# Two-pole moment matching on a thin-to-thick metal line: when does it give the true poles?

## Question

I am modelling a wire that starts on a thin metal level and continues on a thick one. All values are assumed round parameters of a model line:

| Segment | Resistance per length | Capacitance per length | Length |
|---|---|---|---|
| 1 (thin) | 40 Ω/µm | 0.2 fF/µm | 50 µm |
| 2 (thick) | 2.5 Ω/µm | 0.2 fF/µm | 200 µm |

An ideal voltage source drives the thin end, the far end is open, and I give the via between the levels no resistance or capacitance. I expand the transfer function as

$$H(s)=1+m_1s+m_2s^2+m_3s^3+\dots$$

Two-pole asymptotic waveform evaluation then assigns to it the denominator $1+b_1s+b_2s^2$ with

$$b_1=\frac{m_1m_2-m_3}{m_2-m_1^2},\qquad b_2=-m_2-b_1m_1 .$$

1. Where do these formulas come from, and what is the smallest circuit for which they return the true poles?
2. For an open uniform line with total resistance $R$ and capacitance $C$ they give $b_1=7RC/15$, but the Elmore delay is $RC/2$. Where is the missing $RC/30$?
3. How far are the fitted poles and the delay from those of my distributed line, and what changes if I drive it from the thick end?

## Answer

The smallest circuit is a ladder with two capacitors, and for it the matching conditions are the Cayley–Hamilton theorem of a $2\times2$ matrix. The missing $RC/30$ sits in the numerator of the fit. For your values both the ladder and the distributed line can be solved in closed form, which gives a bound on the error of the first pole.

### 1. Conventions and the matching conditions

I take the line to be linear, with frequency-independent resistance and capacitance to ground, and with no inductance or leakage. It is uncharged until a unit voltage step is applied at $t=0$. Segment 1 is the one next to the source, and $R_i$, $C_i$ are the totals of segment $i$.

The transfer function is the Laplace transform of the impulse response $h(t)$, so the moments carry their signs:

$$m_j=\frac{(-1)^j}{j!}\int_0^\infty t^j\,h(t)\,dt .$$

No direct current flows into an open line, so $m_0=H(0)=1$. If $V(t)$ is the step response, $1-V$ has the transform $(1-H)/s$. Its limit at $s=0$ is the Elmore delay,

$$T_E=\int_0^\infty\bigl[1-V(t)\bigr]\,dt=-m_1 .$$

A sum of two decaying modes has two time constants and two weights. The condition $m_0=1$ fixes one of these four numbers, and the other three can be written as the coefficients of

$$\hat H(s)=\frac{1+a_1s}{Q(s)},\qquad Q(s)=1+b_1s+b_2s^2 .$$

Require $\hat H$ to agree with $H$ through order $s^3$. This means $Q(s)H(s)=1+a_1s+O(s^4)$, and the powers $s$, $s^2$ and $s^3$ give

$$a_1=m_1+b_1, \tag{1}$$

$$m_2+b_1m_1+b_2=0,\qquad m_3+b_1m_2+b_2m_1=0. \tag{2}$$

Solve the first of equations (2) for $b_2$ and insert it in the second, which becomes $m_3-m_1m_2+b_1(m_2-m_1^2)=0$. Provided $m_2\ne m_1^2$,

$$b_1=\frac{m_1m_2-m_3}{m_2-m_1^2},\qquad b_2=-m_2-b_1m_1. \tag{3}$$

These are your formulas. Equation (1) adds that the Elmore delay is $T_E=b_1-a_1$, so it equals $b_1$ when the numerator is constant and differs from it otherwise.

For $b_1>0$ and $0<4b_2<b_1^2$, the denominator factors as $Q=(1+sT_+)(1+sT_-)$ with two distinct positive time constants,

$$T_\pm=\tfrac12\Bigl(b_1\pm\sqrt{b_1^2-4b_2}\Bigr).$$

The poles are at $s=-1/T_\pm$. Partial fractions give $\hat H=w_+/(1+sT_+)+w_-/(1+sT_-)$, and hence the step response

$$\hat V(t)=1-w_+e^{-t/T_+}-w_-e^{-t/T_-},\qquad w_+=\frac{T_+-a_1}{T_+-T_-},\quad w_-=1-w_+ . \tag{4}$$

I define the delay $t_{1/2}$ as the time at which a step response reaches $1/2$.

### 2. The smallest model: two nodes

A single resistor and capacitor with time constant $T$ have $H=1/(1+sT)$ and $m_j=(-T)^j$. Then $m_2=m_1^2$, the two equations (2) are multiples of each other, and (3) is undefined. At least two capacitors are therefore needed.

Replace each segment by its resistance, with half of its capacitance at either end. The half capacitor at the source is charged directly by the ideal source and does not affect the other voltages. Two nodes remain, the junction A between the levels and the far end B, with

$$C_A=\tfrac12(C_1+C_2),\qquad C_B=\tfrac12C_2 .$$

The resistor $R_1$ carries the charging currents of both capacitors, and $R_2$ carries that of $C_B$:

$$V_A=V_{\rm in}-sR_1(C_AV_A+C_BV_B),\qquad V_B=V_A-sR_2C_BV_B .$$

Collect the two transfer functions in $\mathbf H=(V_A,V_B)^{\mathsf T}/V_{\rm in}$ and write $\mathbf 1=(1,1)^{\mathsf T}$. The circuit equations become

$$\mathbf H=\mathbf 1-sM\mathbf H,\qquad M=\begin{pmatrix}R_1C_A&R_1C_B\\ R_1C_A&(R_1+R_2)C_B\end{pmatrix}. \tag{5}$$

**Direct solution.** Inverting the $2\times2$ system gives

$$H_A=\frac{1+sR_2C_B}{1+s\operatorname{tr}M+s^2\det M},\qquad H_B=\frac{1}{1+s\operatorname{tr}M+s^2\det M}, \tag{6}$$

where

$$\operatorname{tr}M=R_1(C_A+C_B)+R_2C_B,\qquad \det M=R_1R_2C_AC_B .$$

The time constants of the ladder are the eigenvalues $\lambda_\pm$ of $M$. They are real and distinct because

$$(\operatorname{tr}M)^2-4\det M=\bigl[R_1C_A-(R_1+R_2)C_B\bigr]^2+4R_1^2C_AC_B>0,$$

and they are positive because the trace and the determinant are.

**Solution by moments.** Insert $\mathbf H=\sum_j\mathbf m_js^j$ in (5) and compare powers of $s$. This gives $\mathbf m_0=\mathbf 1$ and $\mathbf m_{j+1}=-M\mathbf m_j$, so that $\mathbf m_j=(-M)^j\mathbf 1$.

By the Cayley–Hamilton theorem, $M^2-(\operatorname{tr}M)M+(\det M)I=0$, with $I$ the unit matrix. Applying this to $\mathbf m_j$ yields

$$\mathbf m_{j+2}+(\operatorname{tr}M)\,\mathbf m_{j+1}+(\det M)\,\mathbf m_j=0. \tag{7}$$

For $j=0$ and $j=1$, each component of (7) is the pair of equations (2). Their solution is unique at both nodes, since

$$m_2-m_1^2=\begin{cases}R_1R_2C_B^2&\text{at A},\\ -R_1R_2C_AC_B&\text{at B},\end{cases}$$

and neither value is zero. Therefore

$$b_1=\operatorname{tr}M,\qquad b_2=\det M .$$

Equation (1) then gives $a_1=R_2C_B$ at A and $a_1=0$ at B. The fit coincides with (6), so for this circuit it is exact at both nodes, for any positive resistances and capacitances. This answers your first question: the fit postulates a three-term recurrence for the moments, and a two-node circuit obeys one at every order.

### 3. The ladder with your numbers

Your segments have $R_1$ = 2000 Ω, $C_1$ = 10 fF, $R_2$ = 500 Ω and $C_2$ = 40 fF. The node capacitances are $C_A$ = 25 fF and $C_B$ = 20 fF.

The two segments have the same resistance–capacitance product, and I keep this as a premise from here on:

$$R_1C_1=R_2C_2=\tau,\qquad \kappa=\frac{R_1}{R_2}=\frac{C_2}{C_1}.$$

For your line $\tau$ = 20 ps and $\kappa$ = 4. Driving it from the other end replaces $\kappa$ by $1/\kappa$. A uniform line is the case $\kappa=1$, with $\tau=RC/4$.

In these variables

$$M=\frac\tau2\begin{pmatrix}1+\kappa&\kappa\\1+\kappa&1+\kappa\end{pmatrix},\qquad \operatorname{tr}M=(1+\kappa)\tau,\qquad \det M=\frac{(1+\kappa)\tau^2}{4},$$

and the time constants are

$$\lambda_\pm=\frac\tau2\Bigl[1+\kappa\pm\sqrt{\kappa(1+\kappa)}\Bigr]. \tag{8}$$

Three multiplications by $-M$ give the moments, and (3) and (1) give the coefficients:

| | Junction A | Far end B |
|---|---|---|
| $m_1/\tau$ | -4.5 | -5.0 |
| $m_2/\tau^2$ | 21.25 | 23.75 |
| $m_3/\tau^3$ | -100.625 | -112.500 |
| $b_1/\tau$ | 5.00 | 5.00 |
| $b_2/\tau^2$ | 1.25 | 1.25 |
| $a_1/\tau$ | 0.50 | 0 |

The two nodes have different moments and yield the same denominator. Its time constants are 94.7 ps and 5.28 ps, in agreement with (8). At the far end the weights in (4) are $w_+$ = 1.059 and $w_-$ = −0.059, and the delay is 71.1 ps.

At the junction the Elmore delay is 90 ps while $b_1$ is 100 ps. The two thus differ even in a circuit for which the fit is exact.

### 4. The general statement

Let the reciprocal of any transfer function with $H(0)=1$ have the expansion

$$D(s)=\frac1{H(s)}=1+d_1s+d_2s^2+d_3s^3+\dots,\qquad d_2\neq0 .$$

Inverting the series gives

$$m_1=-d_1,\qquad m_2=d_1^2-d_2,\qquad m_3=-d_1^3+2d_1d_2-d_3 .$$

Hence $m_2-m_1^2=-d_2$ and $m_1m_2-m_3=d_3-d_1d_2$. Equations (1) and (3) turn into

$$a_1=-\frac{d_3}{d_2},\qquad b_1=d_1-\frac{d_3}{d_2},\qquad b_2=d_2-\frac{d_1d_3}{d_2}. \tag{9}$$

At the far end of the ladder $d_3=0$, and (9) returns $b_1=d_1$ and $b_2=d_2$, as found above. When $d_3\ne0$, the fit differs from $D$ cut off after $s^2$. It moves the amount $d_3/d_2$ of the Elmore delay from the denominator to the numerator and adjusts $b_2$ to keep the second moment.

### 5. The distributed two-segment line

In a segment with resistance $r$ and capacitance $c$ per length, the voltage and the current $J$ obey $dV/dx=-rJ$ and $dJ/dx=-scV$. Integrating over segment $i$, with $z=\sqrt{s\tau}$, gives

$$\begin{pmatrix}V\\J\end{pmatrix}_{\rm near}=\begin{pmatrix}\cosh z&(R_i/z)\sinh z\\(z/R_i)\sinh z&\cosh z\end{pmatrix}\begin{pmatrix}V\\J\end{pmatrix}_{\rm far}.$$

Voltage and current are continuous at the via, and $J=0$ at the open end. The upper left element of the product of the two matrices is therefore $1/H$ for the far end:

$$D(s)=\cosh^2z+\kappa\sinh^2z=\tfrac12\bigl[(1+\kappa)\cosh2z+1-\kappa\bigr]. \tag{10}$$

**The fit.** The series of $\cosh 2z$ gives, for $j\ge1$,

$$d_j=\frac{(1+\kappa)(4\tau)^j}{2\,(2j)!},$$

so that $d_1=(1+\kappa)\tau$, $d_2=(1+\kappa)\tau^2/3$ and $d_3=2(1+\kappa)\tau^3/45$. The ladder has the same $d_1$, three quarters of this $d_2$, and no $d_3$. It thus reproduces the first moment of the line and misses the second.

Inserting the coefficients of the line in (9) gives

$$a_1=-\frac{2\tau}{15},\qquad b_1=\Bigl(\kappa+\frac{13}{15}\Bigr)\tau,\qquad b_2=\frac{(1+\kappa)\tau^2}{5}. \tag{11}$$

**The true poles.** By (10), $D=0$ requires $\cosh2z=(\kappa-1)/(\kappa+1)$. This value lies between $-1$ and $1$, so $z$ is imaginary. Putting $z=i\vartheta$ gives $D=\cos^2\vartheta-\kappa\sin^2\vartheta$, and the poles are

$$s_n=-\frac{\theta_n^2}{\tau},\qquad \theta_n=\theta+n\pi,\qquad \theta=\arctan\frac1{\sqrt\kappa},$$

where $n$ runs over all integers and $0<\theta<\pi/2$. The two longest time constants belong to $n=0$ and $n=-1$:

$$\tau_{\rm I}=\frac{\tau}{\theta^2},\qquad \tau_{\rm II}=\frac{\tau}{(\pi-\theta)^2}.$$

**The true step response.** At a pole,

$$s\,\frac{dD}{ds}=\frac\vartheta2\frac{dD}{d\vartheta}=-(1+\kappa)\,\theta_n\sin\theta\cos\theta=-\sqrt\kappa\,\theta_n .$$

The function $H$ is bounded on a sequence of growing circles that pass between the poles. For $t>0$ the inverse transform of $H/s$ is therefore the sum of its residues,

$$V(t)=1-\frac1{\sqrt\kappa}\sum_{n=-\infty}^{\infty}\frac{e^{-\theta_n^2t/\tau}}{\theta_n}. \tag{12}$$

**The uniform line.** With $\kappa=1$ and $\tau=RC/4$, equation (10) gives $H=1/\cosh\sqrt{sRC}$. Its moments are

$$m_1=-\frac{RC}{2},\qquad m_2=\frac{5(RC)^2}{24},\qquad m_3=-\frac{61(RC)^3}{720}.$$

Either (3) and (1) or the closed form (11) then gives

$$b_1=\frac{7RC}{15},\qquad b_2=\frac{(RC)^2}{40},\qquad a_1=-\frac{RC}{30}.$$

This answers your second question, since $b_1-a_1=7RC/15+RC/30=RC/2$.

The fitted poles are at $sRC=-(28\mp2\sqrt{106})/3$, with magnitudes 2.4696 and 16.20. The true magnitudes are $\pi^2/4$ = 2.4674 and $9\pi^2/4$ = 22.21. The first pole is off by 0.088 percent, less than one part in a thousand. The magnitude of the second is too small by 27 percent.

### 6. A bound on the error of the first pole

The matching condition says that $(1+a_1s)D(s)$ and $Q(s)$ agree through order $s^3$. Their difference is

$$Q(s)-(1+a_1s)D(s)=\sum_{j\ge4}g_js^j,\qquad g_j=-d_j-a_1d_{j-1}.$$

The series converges for all $s$, because the series of $D$ does. Using $d_j/d_{j-1}=2\tau/[j(2j-1)]$ and the value of $a_1$ in (11),

$$g_j=\tau\,d_{j-1}\left[\frac2{15}-\frac{2}{j(2j-1)}\right],\qquad g_4=\frac{13(1+\kappa)\tau^4}{4725}.$$

For $j\ge4$ the bracket lies between $13/210$ and $2/15$, and $d_j/d_{j-1}\le\tau/14$. All $g_j$ are thus positive, and $g_{j+1}/g_j<2\tau/13$.

Now evaluate the difference at the first true pole, $s=-\theta^2/\tau=-1/\tau_{\rm I}$, where $D$ vanishes:

$$\Bigl(1-\frac{T_+}{\tau_{\rm I}}\Bigr)\Bigl(1-\frac{T_-}{\tau_{\rm I}}\Bigr)=\sum_{j\ge4}g_j\Bigl(-\frac{\theta^2}{\tau}\Bigr)^j .$$

The terms alternate in sign, and the ratio of successive magnitudes is below $2\theta^2/13<\pi^2/26<1$. By the alternating series theorem, the sum lies between zero and its first term. For real fitted poles with $T_-<\tau_{\rm I}$, it follows that

$$0<1-\frac{T_+}{\tau_{\rm I}}<\frac{13\,(1+\kappa)\,\theta^8}{4725\,(1-T_-/\tau_{\rm I})}. \tag{13}$$

Under these conditions the fit underestimates the longest time constant. Since $\theta<1/\sqrt\kappa$, the factor $(1+\kappa)\theta^8$ is below $(1+\kappa)/\kappa^4$, which falls as $\kappa^{-3}$ for large $\kappa$. Large $\kappa$ is the case in which the source charges the larger capacitance through the larger resistance, as it does when you drive the thin end.

### 7. Line, fit and ladder compared

The tables give your line in both directions and a uniform line with the same $\tau$ in each half. "Fit" means (4) with the coefficients (11), and "ladder" means the two-node circuit. Time constants are in ps.

| | Thin end driven | Uniform | Thick end driven |
|---|---|---|---|
| $\kappa$ | 4 | 1 | 0.25 |
| Line, $\tau_{\rm I}$ | 93.037 | 32.423 | 16.316 |
| Fit, $T_+$ | 93.034 | 32.394 | 16.136 |
| Ladder, $\lambda_+$ | 94.721 | 34.142 | 18.090 |
| Line, $\tau_{\rm II}$ | 2.79 | 3.60 | 4.83 |
| Fit, $T_-$ | 4.30 | 4.94 | 6.20 |
| Ladder, $\lambda_-$ | 5.28 | 5.86 | 6.91 |
| $1-T_+/\tau_{\rm I}$, percent | 0.00301 | 0.0882 | 1.10 |
| Bound (13), percent | 0.00308 | 0.0940 | 1.25 |

In all three columns $T_-<\tau_{\rm I}$, and the error lies below its bound. The second fitted time constant exceeds the true one by more than a quarter in each case.

How do these errors change between and beyond the three columns? The plot shows the magnitudes of the relative errors of $T_+$ and $\lambda_+$ with respect to $\tau_{\rm I}$, and of $T_-$ with respect to $\tau_{\rm II}$, as $\kappa$ varies with $R_1C_1=R_2C_2$; your line has $\kappa$ = 4 when driven from the thin end and 0.25 from the thick end. The error of $T_+$ stays just below the bound (13) and falls much faster with growing $\kappa$ than that of the ladder, while $T_-$ is off by more than a quarter over the whole range shown.

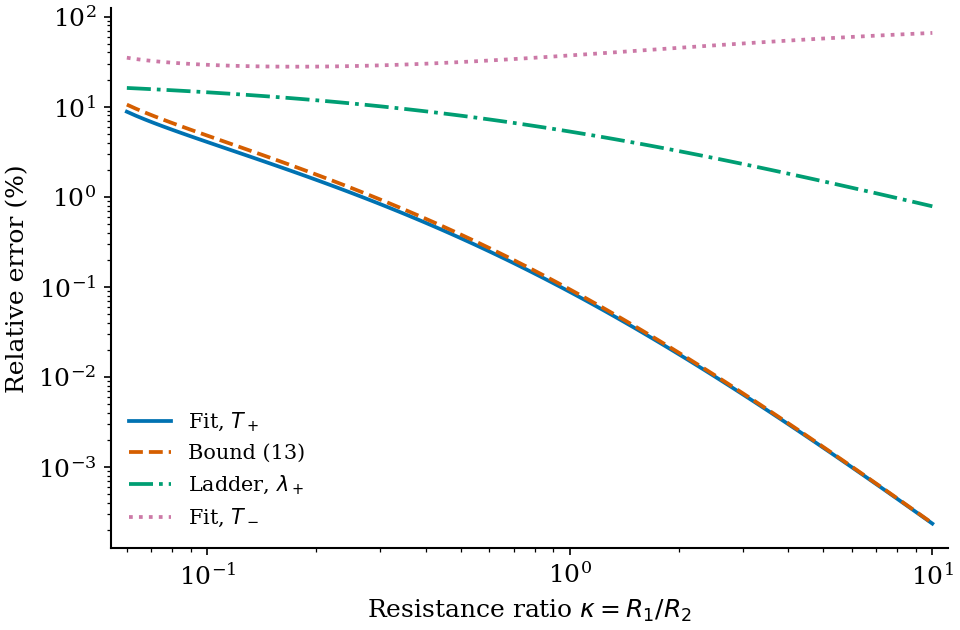

The far-end delays follow by solving for the half-swing time, with (12) summed over $-6\le n\le6$. The last row uses one pole with the Elmore time constant, for which $t_{1/2}=T_E\ln2$. Delays are in ps.

| | Thin end driven | Uniform | Thick end driven |
|---|---|---|---|
| Line | 71.511 | 30.300 | 20.504 |
| Fit | 71.517 | 30.337 | 20.443 |
| Ladder | 71.087 | 30.008 | 20.057 |
| One pole | 69.315 | 27.726 | 17.329 |

The fitted delay is within one percent of the line's in each column. It is closer than that of the ladder, which in turn is closer than the one-pole value. The fit and the ladder both have two poles, but the fit shares $m_1$, $m_2$ and $m_3$ with the line, whereas the ladder shares $m_1$ and already differs in $m_2$.

For your third question, driving the thick end shortens the delay by a factor of 3.49. It also raises the relative error of the fitted delay from 0.0091 to 0.30 percent.

### 8. Two further consequences of the fitted coefficients

**The fitted waveform starts in the wrong direction.** By the initial value theorem, the initial slope of a step response is the limit of $sH(s)$ for large positive $s$. This limit is zero for the line (10) and for the far end of the ladder. For the fit it is

$$\frac{a_1}{b_2}=-\frac{2}{3(1+\kappa)\tau},$$

so $\hat V$ dips below zero before it rises. The term $a_1$ that allows the third moment to be matched also produces this dip.

**The fitted poles can be complex.** Both $b_1$ and $b_2$ in (11) are positive, so the fitted poles lie in the left half-plane for every $\kappa>0$. Their discriminant is

$$b_1^2-4b_2=\left[\Bigl(\kappa+\frac7{15}\Bigr)^2-\frac4{15}\right]\tau^2 ,$$

which is negative for $\kappa$ below $\kappa_c=(2\sqrt{15}-7)/15$ = 0.0497. There the fit has a complex pair, although every pole of the line is real. For an ideally driven open line with $R_1C_1=R_2C_2$, the real two-exponential form (4) therefore requires $\kappa>\kappa_c$, and your line meets this condition in both directions.